# Leakage through a resistive shield: limits and scaling

## Problem

A shield wire lies between an aggressor and a victim. Vias tie the shield to the ground grid every 50 µm. The aggressor potential rises at a steady slope $S$. Find the average rise of the shield and the resulting potential of a floating victim. Show what a second ground gains, find the limiting regimes with their leading corrections and crossovers, and evaluate the result for the stated via spacing.

**Premises and symbols.** All wires are uniform and inductance is left out of the model. Potentials are measured from the ground grid.

- The shield has resistance $r$ per length and potential $u(x,t)$.
- Its capacitances per length are $c$ to the aggressor, $c_v$ to the victim and $c_0$ to ground, with sum $c_t=c+c_v+c_0$.
- The aggressor is an equipotential at $St$ for $t\ge 0$.
- The victim is a floating, uncharged equipotential $v(t)$ with capacitance $c_g$ per length to ground and none directly to the aggressor.
- All potentials vanish at $t=0$. A bar denotes the average over the shield length.
- $L$ is the length of a single shield, and $p$ is the via spacing in a periodic row of identical spans.

**Model data.** The following values are assumed:

| Quantity | Assumed value |
|---|---|
| $r$ | 10 Ω/µm |
| $c$ | 0.08 fF/µm |
| $c_v$ | 0.08 fF/µm |
| $c_g$ | 0.06 fF/µm |
| $c_0$ | 0.04 fF/µm |
| aggressor swing $V$ | 0.7 V |
| ramp duration $T$ | 20 ps |
| resistance $R_v$ of one via connection | 20 Ω |

The slope is $S=V/T=$ 35 V/ns. All numerical results below belong to this model.

## Part (a): Dimensional analysis (4 marks)

In the steady state with ideal grounds, the shield average can depend on $r$, $c$, $S$ and $L$. Take volt, ampere, second and metre as base units. Then $r$ has unit V A⁻¹ m⁻¹, $c$ has A s V⁻¹ m⁻¹, and $S$ has V s⁻¹. For a product $r^a c^b S^d L^e$ to be a voltage,

$$
a-b+d=1,\qquad -a+b=0,\qquad b-d=0,\qquad -a-b+e=0 .
$$

The determinant of this system is nonzero, and its solution is $a=b=d=1$, $e=2$. Hence

$$
\bar u=K\,rcSL^2 ,
$$

where the number $K$ depends on the grounding. Doubling the length quadruples the rise.

With time, via resistance and the remaining capacitances included, ten quantities and four base units leave six dimensionless groups:

$$
\frac{\bar u}{rcSp^2}=\Phi\!\left(\frac{t}{rc_tp^2},\ \frac{R_v}{rp},\ \frac{c_v}{c_t},\ \frac{c_g}{c_t},\ \frac{c_0}{c_t}\right).
$$

The equations are linear in the potentials, so $S$ enters as a prefactor and has no crossover of its own.

## Part (b): Steady profiles and the factor four (5 marks)

Current conservation on the shield gives

$$
\frac1r\frac{\partial^2u}{\partial x^2}=c_t\frac{\partial u}{\partial t}-cS-c_v\frac{dv}{dt}.
$$

In the steady state $u$ and $v$ no longer change, while the aggressor still drives the current $cS$ per length into the shield. Thus $u''=-rcS$.

**One ground.** With $u(0)=0$ and $u'(L)=0$,

$$
u=rcS\left(Lx-\frac{x^2}{2}\right),\qquad \bar u_1=\frac{rcSL^2}{3}.
$$

**Two grounds.** With $u(0)=u(L)=0$,

$$
u=\frac{rcS}{2}\,x(L-x),\qquad \bar u_2=\frac{rcSL^2}{12}.
$$

The ratio is $\bar u_1/\bar u_2=4$. By symmetry no current crosses the midpoint of the doubly grounded shield. Each half is therefore a singly grounded shield of length $L/2$, and the square law supplies the factor four.

Dividing a length $L$ into $N$ equal spans with ideal grounds at all span ends gives $\bar u=rcSL^2/(12N^2)$, which is $4N^2$ times smaller than $\bar u_1$.

For $L=$ 50 µm the averages are 23.3 mV with one ideal ground and 5.83 mV with two.

## Part (c): How good must the second ground be? (5 marks)

Keep an ideal ground at $x=0$ and connect $x=L$ to ground through $R_2$. Put $\rho=R_2/(rL)$ and $u=rcS(\ell x-x^2/2)$, with $\ell$ a length to be found. The current leaving at $L$ equals $u(L)/R_2$, so

$$
-\frac{u'(L)}{r}=\frac{u(L)}{R_2}
\quad\Rightarrow\quad
\ell=L\,\frac{\rho+\tfrac12}{1+\rho}.
$$

Averaging gives

$$
\bar u=\frac{rcSL^2}{12}\,\frac{1+4\rho}{1+\rho},
\qquad
G=\frac{\bar u_1}{\bar u}=1+\frac{3}{1+4\rho}.
$$

The gain $G$ has the limits

$$
G=4-12\rho+O(\rho^2)\quad(\rho\ll1),\qquad
G=1+\frac{3}{4\rho}+O(\rho^{-2})\quad(\rho\gg1).
$$

It lies halfway between 1 and 4 at $\rho=1/4$, that is, at $R_2=rL/4$. For $L=$ 50 µm this crossover resistance is 125 Ω. With $R_2=R_v$ the gain is 3.59.

## Part (d): Via resistance and spacing in the periodic row (6 marks)

Each via drains half a span from either side and carries the current $cSp$. Its top is therefore at $R_vcSp$. This offset adds to the doubly grounded profile:

$$
\boxed{\ \bar u_\infty=\frac{rcSp^2}{12}+R_vcSp
=\frac{rcSp^2}{12}\left(1+\frac{12R_v}{rp}\right)\ }
$$

The two regimes and their corrections are

$$
\bar u_\infty=R_vcSp\left(1+\frac{rp}{12R_v}\right)\quad\text{for } p\ll p_\times,
$$

$$
\bar u_\infty=\frac{rcSp^2}{12}\left(1+\frac{12R_v}{rp}\right)\quad\text{for } p\gg p_\times,
\qquad p_\times=\frac{12R_v}{r}.
$$

Below $p_\times$ the rise is linear in spacing and its leading term is independent of $r$. Above $p_\times$ it is quadratic in spacing and its leading term is independent of $R_v$. Equivalently, the crossover lies at $R_v=rp/12$ when $R_v$ is varied, and at $r=12R_v/p$ when $r$ is varied.

The model has $p_\times=$ 24 µm. The stated spacing lies above it, so the distributed term is the larger one. The via term still adds 48 percent of the distributed term.

At which via spacings does one term alone describe the steady shield average? The plot shows $\bar u_\infty$ and its two terms against $p$, with $r=$ 10 Ω/µm, $R_v=$ 20 Ω, $c=$ 0.08 fF/µm and $S=$ 35 V/ns held fixed. The full curve follows the via term well below $p_\times$ and the distributed term well above it, while at the crossover the two terms are equal and the average is twice either one.

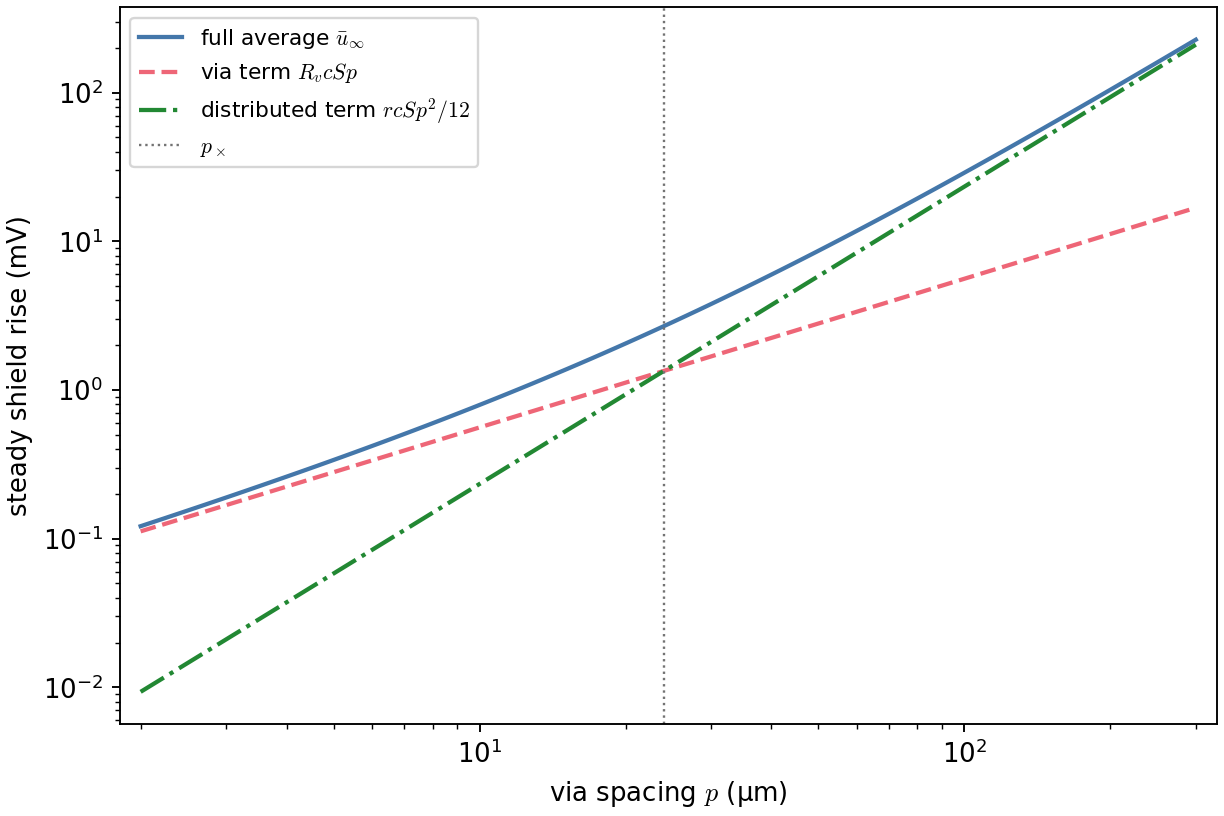

## Part (e): The victim's share (4 marks)

The victim has no net charge. Integrating its charge per length over the line gives

$$
c_v(v-\bar u)+c_gv=0,\qquad
v=\beta\bar u,\qquad
\beta=\frac{c_v}{c_v+c_g}.
$$

The shield average enters because $c_v$ is uniform and the victim is an equipotential. With $\xi=c_v/c_g$,

$$
\beta=\xi-\xi^2+O(\xi^3)\quad(\xi\ll1),\qquad
\beta=1-\frac1\xi+O(\xi^{-2})\quad(\xi\gg1).
$$

The leading forms $\xi$ and $1$ meet at $\xi=1$, where $\beta=1/2$. The model has $\xi=$ 1.33 and $\beta=$ 0.571.

**Spacing for a prescribed victim potential.** Setting $\beta\bar u_\infty=v_m$ gives a quadratic equation in $p$ with the positive root

$$
p=\frac{6R_v}{r}\left(\sqrt{1+\epsilon}-1\right),\qquad
\epsilon=\frac{v_mr}{3\beta cSR_v^2}.
$$

For small $\epsilon$ this becomes $p\simeq (v_m/\beta cSR_v)(1-\epsilon/4)$. For large $\epsilon$ it becomes $p\simeq\sqrt{12v_m/(\beta rcS)}-6R_v/r$. The leading forms meet at $\epsilon=4$, or $v_m=12\beta cSR_v^2/r=$ 0.768 mV. A prescribed limit of 10 mV gives $p=$ 75.4 µm.

## Part (f): When is the slope steady enough? (10 marks)

This part takes ideal vias, $R_v=0$. Define

$$
\theta=rc_tp^2,\qquad \kappa=\frac{\beta c_v}{c_t},\qquad
c_e=c_t-\beta c_v=c+c_0+\frac{c_vc_g}{c_v+c_g}.
$$

Then $1-\kappa=c_e/c_t$. Use the Laplace transform $\hat f(s)=\int_0^\infty f(t)e^{-st}dt$. Because $v=\beta\bar u$ at all times, the shield equation becomes

$$
\frac{d^2\hat u}{dx^2}=rc_ts\,\hat u-r\beta c_vs\,\hat{\bar u}-\frac{rcS}{s}.
$$

Solve it with $\hat u=0$ at both vias, average over the span, and solve for $\hat{\bar u}$:

$$
\hat{\bar u}=\frac{cS}{c_ts^2}\,\frac{g}{1-\kappa g},\qquad
g=1-\frac{\tanh z}{z},\qquad z=\frac{\sqrt{\theta s}}{2}.
$$

**Early regime, $t\ll\theta$ at fixed $\kappa<1$.** For large $s$, $g\simeq1-1/z$ and

$$
\frac{g}{1-\kappa g}\simeq\frac1{1-\kappa}-\frac{1}{(1-\kappa)^2z}.
$$

The inverse transform of $s^{-5/2}$ is $4t^{3/2}/(3\sqrt\pi)$. Hence

$$
\bar u\simeq\frac{cSt}{c_e}\left[1-\frac{8}{3\sqrt\pi}\,\frac{c_t}{c_e}\sqrt{\frac{t}{\theta}}\right].
$$

The leading term is a capacitive divider without $r$ or $p$. The correction is the charge that has begun to drain near the vias.

**Late regime.** The poles are $s_n=-1/\tau_n$ with $\tau_n=\theta/(4y_n^2)$, where

$$
\kappa\tan y_n+(1-\kappa)y_n=0,\qquad (n-\tfrac12)\pi<y_n<n\pi .
$$

Their residues give

$$
\bar u=\frac{rcSp^2}{12}\left(1-\sum_{n\ge1}a_ne^{-t/\tau_n}\right),\qquad
a_n=\frac{6}{y_n^2\left[\kappa+(1-\kappa)^2y_n^2\right]} .
$$

The term $a_1e^{-t/\tau_1}$ is the leading late correction. All $a_n$ are positive, and $\bar u(0)=0$ requires $\sum a_n=1$. The relative shortfall from the plateau is therefore at most $e^{-t/\tau_1}$.

The rate of rise is positive and falls with time. When the aggressor stops at $T$, subtracting the same response delayed by $T$ makes $\bar u$ fall. The largest average thus occurs at the end of the ramp.

**Crossover.** The early line $cSt/c_e$ meets the plateau at

$$
t_\times=\frac{rc_ep^2}{12}.
$$

At the end of a ramp of duration $T$, the same condition gives crossovers in spacing and resistance:

$$
p_T=\sqrt{\frac{12T}{rc_e}},\qquad r_T=\frac{12T}{c_ep^2}.
$$

For $p\gg p_T$ or $r\gg r_T$ the average approaches the ceiling $cV/c_e$. Write $c_e=c+c_q$. The ceiling is $V(c/c_q)(1-c/c_q)$ to second order for small $c$, and $V(1-c_q/c)$ to first order in $c_q/c$ for large $c$. The leading forms meet at $c=c_q$. On the plateau the rise is proportional to $c$ and has no such crossover.

A singly grounded shield of length $L$ is half of a doubly grounded one of length $2L$. Its crossover time is $rc_eL^2/3$, so the second ground also shortens this time fourfold.

**Victim feedback.** The parameter $\kappa$ sets the slowest decay. Linearising the pole condition gives

$$
y_1\simeq\frac\pi2+\frac{2\kappa}{\pi}\quad(\kappa\ll1),\qquad
y_1\simeq\pi-\pi(1-\kappa)\quad(1-\kappa\ll1).
$$

Thus $\tau_1$ goes from $\theta/\pi^2$ to $\theta/(4\pi^2)$. The midpoint $y_1=3\pi/4$ occurs at $\kappa=3\pi/(4+3\pi)=$ 0.702.

**Slowly changing slope.** For small $s$, $g=\theta s/12-\theta^2s^2/120+\dots$. After the starting transient, a slope that varies slowly compared with $\theta$ gives

$$
\bar u\simeq\frac{rcp^2}{12}\left(S-t_m\frac{dS}{dt}\right),\qquad
t_m=\theta\left(\frac1{10}-\frac{\kappa}{12}\right).
$$

The average follows the slope with delay $t_m$ to this order.

**Numbers for ideal vias.**

| Quantity | Value |
|---|---|
| $\theta$ | 5 ps |
| $\kappa$ | 0.229 |
| $t_\times$ | 0.321 ps |
| $\tau_1$ | 0.413 ps |
| $t_m$ | 0.405 ps |
| $p_T$ | 394 µm |
| $r_T$ | 622 Ω/µm |
| ceiling $cV/c_e$ | 363 mV |

At the end of the ramp the relative shortfall from the plateau is at most 9.4 × 10⁻²². The steady-slope result therefore applies to the ideal-via model at the stated spacing.

## Part (g): Results for the via row (4 marks)

The steady values with $R_v$ included are:

| Spacing (µm) | Distributed term (mV) | Via term (mV) | Shield average (mV) | Victim (mV) |
|---|---|---|---|---|
| 25 | 1.46 | 1.40 | 2.86 | 1.63 |
| 50 | 5.83 | 2.80 | 8.63 | 4.93 |
| 100 | 23.3 | 5.60 | 28.9 | 16.5 |

Halving the spacing divides the distributed term by four and the via term by two. From the stated spacing, the total therefore falls by the factor 3.02.

**Final answer.** With vias every 50 µm, the steady shield average is 8.63 mV and the floating victim rises by 4.93 mV, or 0.705 percent of the aggressor swing. With ideal vias the victim would rise by 3.33 mV.